# Coercive voltage and loop tilt caused by a passive layer

**Student:** A thin linear dielectric in series with a ferroelectric film cannot switch. So it should take a share of the voltage and stretch the hysteresis loop sideways. Why would the flanks tilt?

**Lecturer:** Because the layer's share depends on the polarisation, which changes along a flank. Let us fix the premises and calculate that share.

- The film has thickness $d_f$ and the passive layer $d_i$. All fields point along the stacking axis $z$ and depend on $z$ alone. The film fills $0<z<d_f$, and the layer fills $d_f<z<d_f+d_i$.
- The voltage is $V=\int_0^{d_f+d_i}E\,dz$. Positive $V$ is the potential of the electrode at $z=0$ relative to the other one. There is no built-in voltage.
- Neither material contains free charge, and there is none at their interface.
- In the film, $D=\varepsilon_0\varepsilon_fE_f+P$. Here $P$ is the switchable polarisation, uniform in the film, and the film's linear response sits in $\varepsilon_f$.
- In the layer, $D=\varepsilon_0\varepsilon_iE_i$.

**Student:** And the switching itself?

**Lecturer:** The film has an ideal square loop, traced slowly, with $-P_s\le P\le P_s$:

- $P$ can rise when $E_f=E_c$ and fall when $E_f=-E_c$. For $|E_f|<E_c$ it stays put.
- While $P<P_s$, the field $E_f$ does not exceed $E_c$. While $P>-P_s$, it does not drop below $-E_c$.

At $E_f=\pm E_c$ every value of $P$ between $-P_s$ and $P_s$ is allowed.

## Sharing the voltage

**Student:** Fine. Where does the polarisation enter the layer's voltage?

**Lecturer:** Through Gauss's law. Without free charge, $dD/dz=0$ inside each material and $D$ is continuous at the interface. One value of $D$ therefore serves the whole stack:

$$\varepsilon_0\varepsilon_fE_f+P=\varepsilon_0\varepsilon_iE_i
\quad\Rightarrow\quad
E_i=\frac{\varepsilon_f}{\varepsilon_i}E_f+\frac{P}{\varepsilon_0\varepsilon_i}.$$

Since $P$ is uniform, so are $E_f$ and $E_i$ in their own regions. The voltage integral becomes $V=E_fd_f+E_id_i$, and inserting $E_i$ gives

$$V=E_f\left(d_f+d_i\frac{\varepsilon_f}{\varepsilon_i}\right)+\frac{d_i}{\varepsilon_0\varepsilon_i}\,P .$$

Two abbreviations help:

$$L=d_f+d_i\frac{\varepsilon_f}{\varepsilon_i},\qquad s=\frac{d_i}{\varepsilon_0\varepsilon_i},\qquad V=LE_f+sP .$$

The first term stretches the voltage axis. The second shears the loop.

## Why the film does not switch at once

**Student:** I object to the shear. When $E_f$ reaches $E_c$, the film can switch. Why doesn't $P$ jump straight to $P_s$ at that voltage?

**Lecturer:** Solve for the film's field:

$$E_f=\frac{V-sP}{L},\qquad
\left(\frac{\partial E_f}{\partial P}\right)_V=-\frac{s}{L}<0\quad\text{for } d_i>0 .$$

At fixed voltage, any rise in $P$ lowers the field that drives it.

Start at $P=-P_s$ and raise $V$. While $P$ is constant, $E_f$ rises, until it reaches $E_c$. Now add a small $\delta V>0$, with $P$ still below $P_s$ after the step:

1. If $P$ did not change, $E_f$ would become $E_c+\delta V/L$. The switching rule forbids that, so $P$ must rise.
2. If $P$ rose by more than $\delta V/s$, $E_f$ would end below $E_c$. But switching stops as soon as $E_f$ falls below $E_c$, so $P$ cannot overshoot.
3. The step therefore ends at $E_f=E_c$, with $\delta P=\delta V/s$.

**Student:** So the layer acts as a brake, and the film's field is pinned at $E_c$ along the flank.

**Lecturer:** Yes. With $E_f=E_c$, the rising flank is

$$V=E_cL+sP,\qquad -P_s\le P\le P_s .$$

## Coercive voltage and tilt

**Student:** Then I can read off both results. Setting $P=0$ gives

$$\boxed{V_c=E_c\left(d_f+d_i\frac{\varepsilon_f}{\varepsilon_i}\right)}$$

and differentiating along the flank, where $E_c$ is constant, gives

$$\boxed{\frac{dV}{dP}=\frac{d_i}{\varepsilon_0\varepsilon_i}} .$$

**Lecturer:** Check the limit $d_i=0$. The flank becomes $V=E_cd_f$ for every $P$, which is the vertical flank of the bare film. For $d_i>0$, plot $P$ upwards against $V$: the flank has slope $dP/dV=\varepsilon_0\varepsilon_i/d_i$, the capacitance per area of the passive layer. The flank runs from $V_c-sP_s$ to $V_c+sP_s$, so $V_c$ is its midpoint.

The premises are unchanged when $V$, $E_f$, $E_i$, $D$ and $P$ all change sign. The falling flank is therefore $V=-V_c+sP$. A full loop needs a voltage amplitude of at least $V_c+sP_s$.

## Which polarisation crosses zero?

**Student:** One more objection. An integrator in the circuit collects electrode charge, not your $P$. Does the charge loop cross zero at $V_c$ too?

**Lecturer:** No. By Gauss's law the charge per area on the electrode at $z=0$ is $D$. Write the voltage in terms of $D$:

$$V=E_fd_f+\frac{d_i}{\varepsilon_0\varepsilon_i}D .$$

On the rising flank $E_f=E_c$, so $D=\varepsilon_0\varepsilon_fE_c+P$ and $dD=dP$. The tilt is the same for both loops. At $D=0$, however, the layer has no field, and

$$V_{D=0}=E_cd_f .$$

This crossing lies on the flank if $P=-\varepsilon_0\varepsilon_fE_c$ is an allowed value, that is, if $\varepsilon_0\varepsilon_fE_c\le P_s$.

**Student:** So the extra term in $V_c$ comes from the film's linear displacement?

**Lecturer:** Precisely. At $P=0$ the film still carries $D=\varepsilon_0\varepsilon_fE_c$. The layer must carry the same $D$, and this costs the voltage

$$V_c-V_{D=0}=s\,\varepsilon_0\varepsilon_fE_c=E_cd_i\frac{\varepsilon_f}{\varepsilon_i}.$$

The boxed $V_c$ belongs to the zero of the switchable polarisation $P$.

## Does the stack hold its state?

**Student:** The flank is now wide. Could the film start switching back before the voltage returns to zero?

**Lecturer:** Put $V=0$ and $P=P_s$ into the film's field:

$$E_f(V=0)=-\frac{sP_s}{L}.$$

This depolarising field opposes $P$. Back-switching begins at $E_f=-E_c$, so the full $P_s$ survives at zero voltage if $sP_s<E_cL=V_c$.

## A BaTiO₃ film with a SrTiO₃ layer

**Student:** Let me try numbers. I take a BaTiO₃ film of 100 nm and a SrTiO₃ layer of 5 nm.

**Lecturer:** For the layer, use the compiled static dielectric constant of bulk SrTiO₃ at room temperature, $\varepsilon_i=$ 310 (Jiawang Hong 2013). For the film, we assume $\varepsilon_f=$ 100, $E_c=$ 0.01 V/nm and $P_s=$ 0.2 C/m². The results then describe this model stack.

**Student:** The effective length is $L=$ 101.6 nm, and the tilt is

$$\frac{dV}{dP}=s=1.82\ \mathrm{V\,m^2/C}.$$

The voltages follow:

| Quantity | Expression | Value (V) |
|---|---|---|
| Charge crossing, $D=0$ | $E_cd_f$ | 1.000 |
| Coercive voltage, $P=0$ | $E_cL$ | 1.016 |
| Half-width of the flank | $sP_s$ | 0.364 |
| Start of the rising flank | $V_c-sP_s$ | 0.652 |
| End of the rising flank | $V_c+sP_s$ | 1.38 |

The layer moves the $P=0$ crossing by 16.1 mV, yet it spreads the flank over 0.729 V. The tilt is the larger effect here.

The voltage $V$ is swept up and down in the plot of $P$, for the 100 nm film with the 5 nm layer and for the bare film. Held fixed are $\varepsilon_i=$ 310, $\varepsilon_f=$ 100, $E_c=$ 0.01 V/nm and $P_s=$ 0.2 C/m². With the layer the vertical flanks become clearly tilted, while their crossings of $P=0$ hardly move.

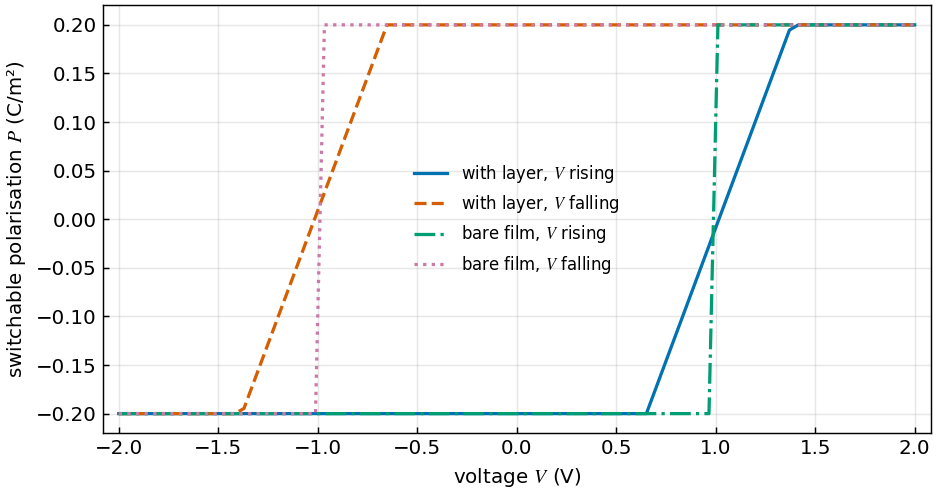

**Lecturer:** And the formulas say why. The shift is $s\,\varepsilon_0\varepsilon_fE_c$ and the half-width is $sP_s$. Their ratio is $\varepsilon_0\varepsilon_fE_c/P_s=$ 0.0443, which does not depend on the layer. Because it is below one, the $D=0$ crossing also lies on the flank.

**Student:** At zero voltage the depolarising field has magnitude $sP_s/L=$ 0.00359 V/nm. That is below $E_c$, so the model film keeps its full $P_s$.

**Lecturer:** Hence the rising flank starts at a positive voltage, and the loop crosses $P=0$ at $V_c=$ 1.016 V with a tilt of 1.82 V m²/C.